# Appendix: The Shiba relation for the impurity spin

## 1. Model, conventions and premises

One orbital $d$ with spin $\sigma=\uparrow,\downarrow$ (in formulas $\sigma=\pm1$) hybridises with one channel of conduction electrons:

$$
H=\sum_{k\sigma}\varepsilon_k c^\dagger_{k\sigma}c_{k\sigma}+V\sum_{k\sigma}\left(c^\dagger_{k\sigma}d_\sigma+d^\dagger_\sigma c_{k\sigma}\right)+\varepsilon_d\sum_\sigma n_\sigma+U n_\uparrow n_\downarrow ,\qquad n_\sigma=d^\dagger_\sigma d_\sigma .
$$

Energies are measured from the Fermi level. The impurity spin is $S_z=(n_\uparrow-n_\downarrow)/2$, without a factor $\hbar$. A field $h$, in units of energy, enters as $H_h=H-hS_z$. The response function is

$$
\chi(\omega)=\frac{i}{\hbar}\int_0^\infty dt\,e^{i\omega t}\langle[S_z(t),S_z(0)]\rangle ,\qquad \chi\equiv\chi(\omega=0)=\left.\frac{d\langle S_z\rangle}{dh}\right|_{h=0},
$$

and $\chi''$ is its imaginary part. The premises are these.

1. **Zero temperature and zero field.** The ground state is non-degenerate and invariant under spin rotation. The limit $h\to0$ is taken in all derivatives.
2. **Wide flat band.** The levels $\varepsilon_k$ have spacing $\eta$ and fill $-D<\varepsilon<D$. The hybridisation width $\Delta=\pi V^2/\eta$ is fixed while $\eta\to0$ and $D\to\infty$.
3. **Local Fermi liquid, spectrum.** For each small static $h$ the low-lying excitations correspond one to one to those of free fermions with levels
$$\varepsilon_{j\sigma}(h)=\eta\left(j-\frac{\delta_\sigma(h)}{\pi}\right)+\text{const},$$
where $j$ is an integer and $\delta_\sigma$ is the phase shift at the Fermi level. Corrections to these levels are of higher order in $\eta$ or in $\varepsilon/E^*$, with $E^*$ a finite energy scale.
4. **Local Fermi liquid, matrix elements.** In a matrix element of a local operator between low-lying states, each quasiparticle operator $f_{j\sigma}$ brings a factor $\sqrt\eta$, and the remaining coefficient is a smooth function of the quasiparticle energies.
5. **Regular expansion in $U$.** The perturbation series for the self-energy is regular, and the imaginary part of the retarded self-energy vanishes at the Fermi level.

The limit $\eta\to0$ is taken before $\omega\to0$.

## 2. The phase shift and the impurity occupation

Let $G_\sigma(z)$ be the Green function of the $d$ orbital and $F(z)=V^2\sum_k(z-\varepsilon_k)^{-1}$. The equations of motion give

$$
G_{kk\sigma}(z)=\frac{1}{z-\varepsilon_k}+\frac{V^2}{(z-\varepsilon_k)^2}\,G_\sigma(z).
$$

Since $F'(z)=-V^2\sum_k(z-\varepsilon_k)^{-2}$, the impurity changes the number of conduction electrons of spin $\sigma$ by

$$
\delta N_\sigma=-\int_{-\infty}^{\infty}\frac{dy}{2\pi}\,G_\sigma(iy)F'(iy).
$$

For the flat band,

$$
F(iy)=-\frac{2i\Delta}{\pi}\arctan\frac{D}{y},\qquad F'(iy)=\frac{2\Delta}{\pi}\frac{D}{D^2+y^2}.
$$

In the denominator of $G_\sigma(iy)$ the imaginary parts of $iy$, $-F$ and minus the self-energy have the same sign. Hence $|G_\sigma(iy)|\le(|y|+\Delta/2)^{-1}$ for $|y|<D$, where $\arctan(D/|y|)>\pi/4$, and $|G_\sigma(iy)|\le1/|y|$ for $|y|>D$. Therefore

$$
|\delta N_\sigma|\le\frac1\pi\left[\frac{2\Delta}{\pi D}\ln\left(1+\frac{2D}{\Delta}\right)+\frac{\Delta}{\pi D}\right]\longrightarrow0\qquad(D\to\infty).
$$

The whole displaced charge of spin $\sigma$ thus sits in the orbital. The Friedel sum rule in Langreth's form, whose conditions are premises 1 and 5, equates the displaced charge with $\delta_\sigma/\pi$ up to an integer. So

$$
\frac{d\delta_\sigma}{dh}=\pi\,\frac{d\langle n_\sigma\rangle}{dh}.
$$

Reversal of all spins maps $h$ to $-h$. The total occupation is therefore even in $h$ and has no linear term, while $\langle n_\uparrow\rangle-\langle n_\downarrow\rangle=2\chi h$ to first order. It follows that

$$
\boxed{\;\left.\frac{d\delta_\sigma}{dh}\right|_{h=0}=\pi\sigma\chi\;}\tag{1}
$$

## 3. The impurity spin in the low-energy space

$S_z$ commutes with the total numbers of up and of down electrons. Its terms with two quasiparticle operators therefore have the form $f^\dagger_{j\sigma}f_{j'\sigma}$. By premise 4, with the signs of the $f_{j\sigma}$ suitably chosen,

$$
S_z=\langle S_z\rangle+\eta\sum_\sigma a_\sigma\sum_{jj'}{:}f^\dagger_{j\sigma}f_{j'\sigma}{:}+\dots ,\tag{2}
$$

where the colons denote normal order with respect to the ground state. The omitted terms carry a further power of energy, or at least two further operators and hence a further factor $\eta$.

The diagonal elements fix $a_\sigma$. Add one quasiparticle in level $j$ close to the Fermi level. The Hellmann–Feynman theorem, applied to this state and to the ground state, gives

$$
\frac{\partial\varepsilon_{j\sigma}}{\partial h}=-\left(\langle S_z\rangle_{j\sigma}-\langle S_z\rangle_0\right)=-\eta a_\sigma .
$$

Premise 3 gives the same derivative as $-(\eta/\pi)\,d\delta_\sigma/dh$. With (1),

$$
a_\sigma=\frac1\pi\frac{d\delta_\sigma}{dh}=\sigma\chi .\tag{3}
$$

Because the coefficient in (2) is smooth in both energies, the same $a_\sigma$ governs the off-diagonal elements near the Fermi level. These create particle–hole pairs.

## 4. The slope of the absorptive response

Inserting a complete set of eigenstates with excitation energies $E_n$ into the definition of $\chi(\omega)$ gives, for $\omega>0$,

$$
\chi''(\omega)=\pi\sum_n|\langle n|S_z|0\rangle|^2\,\delta(\hbar\omega-E_n).\tag{4}
$$

Consider first the states with one pair of spin $\sigma$. An electron moves from a filled level $j'\le0$ to an empty level $j\ge1$, and the energy is $E=(j-j')\eta$. There are $m$ such pairs with $j-j'=m$, so their density in energy is $m/\eta=E/\eta^2$. Each has the squared matrix element $\eta^2a_\sigma^2$. The powers of $\eta$ cancel:

$$
\chi''(\omega)\big|_{\text{one pair}}=\pi\hbar\omega\sum_\sigma a_\sigma^2 .
$$

States with $M$ pairs have a density proportional to $E^{2M-1}/\eta^{2M}$, since $2M$ positive energies add up to $E$. Their squared matrix elements are proportional to $\eta^{2M}$. They contribute to $\chi''$ in the order $\omega^{2M-1}$, so states with $M\ge2$ drop out of the slope at $\omega\to0$. The energy dependence of the one-pair coefficient drops out as well.

With $a_\uparrow^2=a_\downarrow^2=\chi^2$ from (3), the **Shiba relation** follows:

$$
\boxed{\;\lim_{\omega\to0}\frac{\chi''(\omega)}{\omega}=2\pi\hbar\,\chi^2\;}\tag{5}
$$

In units with $\hbar=1$ the right-hand side is $2\pi\chi^2$. The interaction $U$ enters through $\chi$ alone, and no expansion to finite order in $U$ has been made.

## 5. Two checks

**Without interaction.** For $U=0$ and $\varepsilon_d=0$ the orbital has the spectral density $\rho(\varepsilon)=(\Delta/\pi)/(\varepsilon^2+\Delta^2)$. A shift of the level by $-\sigma h/2$ changes $\langle n_\sigma\rangle$ by $\sigma h\rho(0)/2$, hence $\chi_0=\rho(0)/2=1/(2\pi\Delta)$. Each spin contributes with the factor $1/4$ from $S_z^2$, so

$$
\chi_0''(\omega)=\frac{\pi}{2}\int_0^{\hbar\omega}d\varepsilon\,\rho(\varepsilon)\rho(\varepsilon-\hbar\omega).
$$

With $w=\hbar\omega/\Delta$ the integral gives

$$
\chi_0''(\omega)=\frac{1}{\pi\Delta}\,\frac{w\arctan w+\ln(1+w^2)}{w(w^2+4)} .
$$

For small $w$ this tends to $w/(2\pi\Delta)$. The slope is $\hbar/(2\pi\Delta^2)=2\pi\hbar\chi_0^2$, as (5) demands.

The full response $\chi_0''(\omega)$ is compared with the straight line $2\pi\hbar\chi_0^2\omega$ from (5), both in units of $1/(\pi\Delta)$ and for $U=0$, $\varepsilon_d=0$. The two leave the origin with the same slope. At larger $\hbar\omega/\Delta$ the full response falls below the line and passes through a broad maximum, while the line keeps rising.

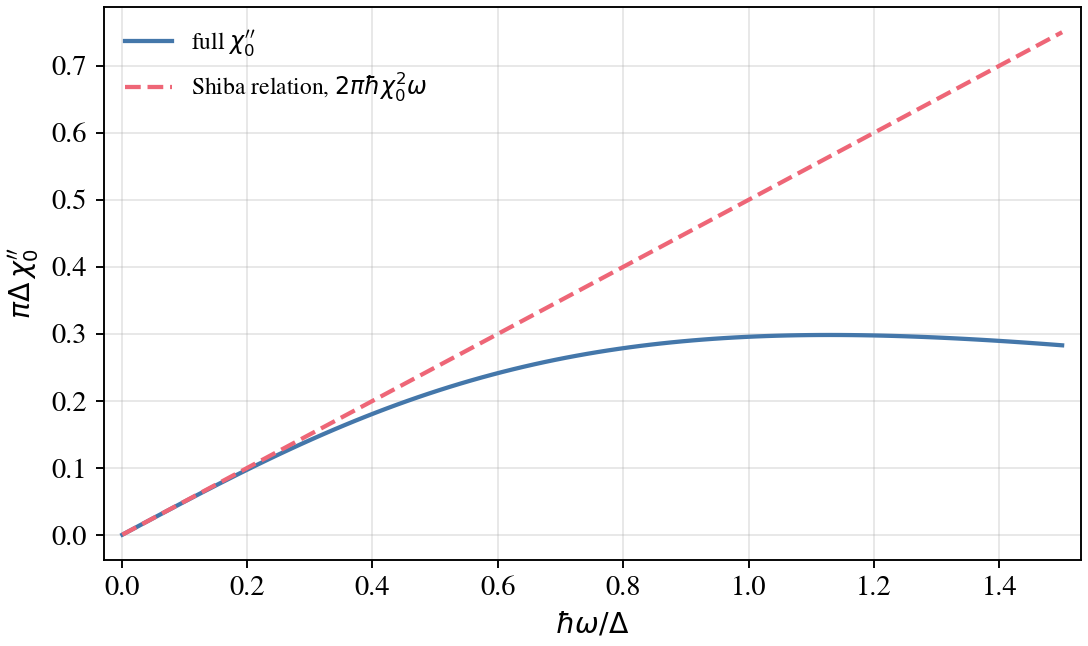

**With interaction in mean field.** Write $n=n_\uparrow+n_\downarrow$. Then $Un_\uparrow n_\downarrow=U(n^2/4-S_z^2)$. At particle–hole symmetry, linearising the spin term replaces $h$ by $h+2U\langle S_z\rangle$, so that

$$
\chi_U(\omega)=\frac{\chi_0(\omega)}{1-2U\chi_0(\omega)},\qquad U<\pi\Delta .
$$

The real part of $\chi_0(\omega)$ is even in $\omega$. The slope of the imaginary part is therefore multiplied by $(1-2U\chi_0)^{-2}$. The square of the static response is multiplied by the same factor, and (5) is preserved.

## 6. The Korringa product of the impurity nucleus

The nucleus of the impurity has spin $1/2$ and couples to the impurity spin by $A\,\mathbf I\cdot\mathbf S$, with $A$ an energy. In a field $B$ along $z$ the Zeeman terms are $\hbar\gamma_eBS_z$ and $-\hbar\gamma_nBI_z$. An equal Zeeman term of the conduction electrons displaces the band edges, which lie at infinity by premise 2, and leaves the orbital unaffected.

**Shift.** The field gives $\langle S_z\rangle=-\hbar\gamma_eB\chi$. The term $A\langle S_z\rangle I_z$ then changes the nuclear splitting by the fraction

$$
K=\frac{\gamma_e}{\gamma_n}A\chi .\tag{6}
$$

**Relaxation.** The terms $(A/2)(I_+S_-+I_-S_+)$ flip the nucleus. The rate $1/T_1$ is the sum of the upward and downward rates, which the golden rule gives as Fourier integrals of $\langle S_\pm(t)S_\mp(0)\rangle$. By spin-rotation invariance each of these correlations equals $2\langle S_z(t)S_z(0)\rangle$. For a nuclear frequency $\omega_n\to0$,

$$
\frac1{T_1}=\frac{A^2}{4\hbar^2}\cdot2\cdot2\int_{-\infty}^{\infty}dt\,\langle S_z(t)S_z(0)\rangle .
$$

The fluctuation–dissipation theorem turns the time integral into

$$
\lim_{\omega\to0}\frac{2\hbar\chi''(\omega)}{1-e^{-\hbar\omega/k_BT}}=2k_BT\lim_{\omega\to0}\frac{\chi''(\omega)}{\omega}.
$$

As a further premise, let $\hbar\omega_n\ll k_BT\ll E^*$, and let $\chi$ and the slope have reached their zero-temperature values. Then (5) yields

$$
\frac{1}{T_1T}=\frac{2k_BA^2}{\hbar^2}\,2\pi\hbar\chi^2=\frac{4\pi k_B}{\hbar}A^2\chi^2 .
$$

Together with (6), both $A$ and $\chi$ cancel:

$$
\boxed{\;K^2T_1T=\frac{\hbar}{4\pi k_B}\left(\frac{\gamma_e}{\gamma_n}\right)^2\;}\tag{7}
$$

The product has the same value for $U=0$ and for every $U$ that satisfies the premises.

## 7. Illustration: quasielastic width in a metal line

Consider a model metal line with dilute magnetic impurities, each described by $H$ and responding independently. With $E=\hbar\omega$, assume the quasielastic form

$$
\chi''=\chi\,\frac{E\,\Gamma}{E^2+\Gamma^2},
$$

for which $\chi''/E$ is a Lorentzian of half width $\Gamma$ at half maximum. Its value at $E\to0$ is $\chi/\Gamma$. Relation (5) sets this equal to $2\pi\chi^2$, so

$$
\Gamma=\frac{1}{2\pi\chi}.
$$

Let the static response define a temperature $T_L$ by $\chi=1/(4k_BT_L)$. Then $\Gamma=2k_BT_L/\pi$.

For an assumed $T_L$ of 10 K the static response is $\chi=$ 0.290 meV$^{-1}$. The half width is $\Gamma=$ 0.549 meV, and the full width of $\chi''/E$ is 1.10 meV. The absorptive response $\chi''(E)$ of this model has its maximum at $E=\Gamma$, that is, at 0.549 meV.